# Prediction: adding a quencher to a light emitter near a mirror

An excited molecule sits in a transparent film and will lose its energy exactly once: as a photon, as heat inside the molecule, or as heat in a nearby metal. The figure follows this excitation in three surroundings, calculated by treating the emitter as a small oscillating dipole above a flat surface. Each line is the average photon rate per initial excitation, counted over all directions within the film material.

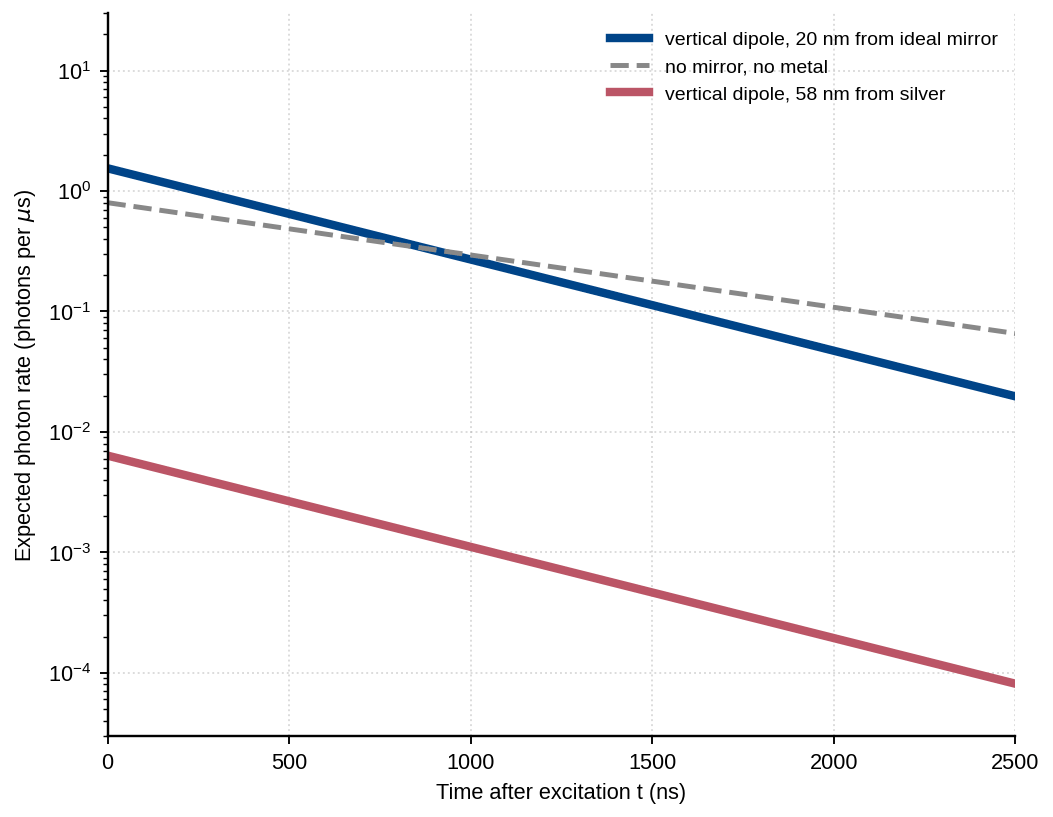

**Reading the exits**

At $t=0$ the excitation is certainly still there, so the height of a line at the left edge is the rate of the photon exit. The slope gives the rate of all exits together, because any of them ends the excited state.

Take the blue line. It starts at about 1.54 per µs and falls to about 0.02 after 2.5 µs, so the total exit rate is $\ln(1.54/0.02)/2.5\approx1.74$ per µs. An ideal mirror absorbs nothing, and the remaining 0.20 per µs must be heat inside the molecule. The dashed line gives the same remainder: a total of 1.00, of which 0.80 is light. The mirror has widened the photon exit and left the internal one alone.

The salmon line runs parallel to the blue one, so the excitation disappears equally fast near silver. Its low start shows that hardly any of this is light. At this distance the direct and reflected waves nearly cancel, while the emitter's near field feeds about 1.5 per µs into the metal.

**The change**

Now open one more exit: a quenching process that turns the excitation into heat at 1.00 per µs, equally in all three surroundings. Everything else stays fixed, including the rates of light emission and of transfer to the metal.

**What the new figure should show**

*The left edge stays as it is.* Quenching has had no time to act at $t=0$, so all three lines start at their present heights.

*Every line becomes steeper.* The survival probability gains a factor $e^{-t/(1\,\text{µs})}$. The new dashed line, with a total rate of 2.00 per µs, falls more steeply than the present blue one. Blue and salmon remain parallel, and the salmon line leaves through the bottom of the frame shortly before 2000 ns.

*The crossing moves straight down.* Find the time at which blue and dashed meet. At that moment quenching divides both by the same number, so they still meet there, at a rate of about 0.14 photons per µs. The crossing time depends on how the mirror changes light emission, and a shared loss cancels out of it.

*The mirror's advantage grows.* The photons expected from one excitation are the starting height divided by the total exit rate:

| | Now | With quencher |
|---|---:|---:|
| No mirror | $0.80/1.00=0.80$ | $0.80/2.00=0.40$ |
| Ideal mirror | $1.54/1.74=0.89$ | $1.54/2.74=0.56$ |

Both emitters become dimmer, but the mirror's gain rises from about 11% to about 40%. The crossing shows why. To its left, the mirror case emits faster; to its right, the dashed case catches up, because more of its excitations are still alive. Quenching removes mostly those late survivors, and with them much of the chance to catch up. A wider photon exit is worth more when the excitation has less time to find it.

**What would count against it**

A sideways shift of the crossing would mean that the added process did more than open a common exit: it might act at different rates in the two surroundings, or alter light emission itself. Curved lines would point to a quenching rate that varies in time or from molecule to molecule. Warming a sample could supply the extra loss, but it would test this prediction cleanly only if the emission rate and the optical properties of the surroundings held steady.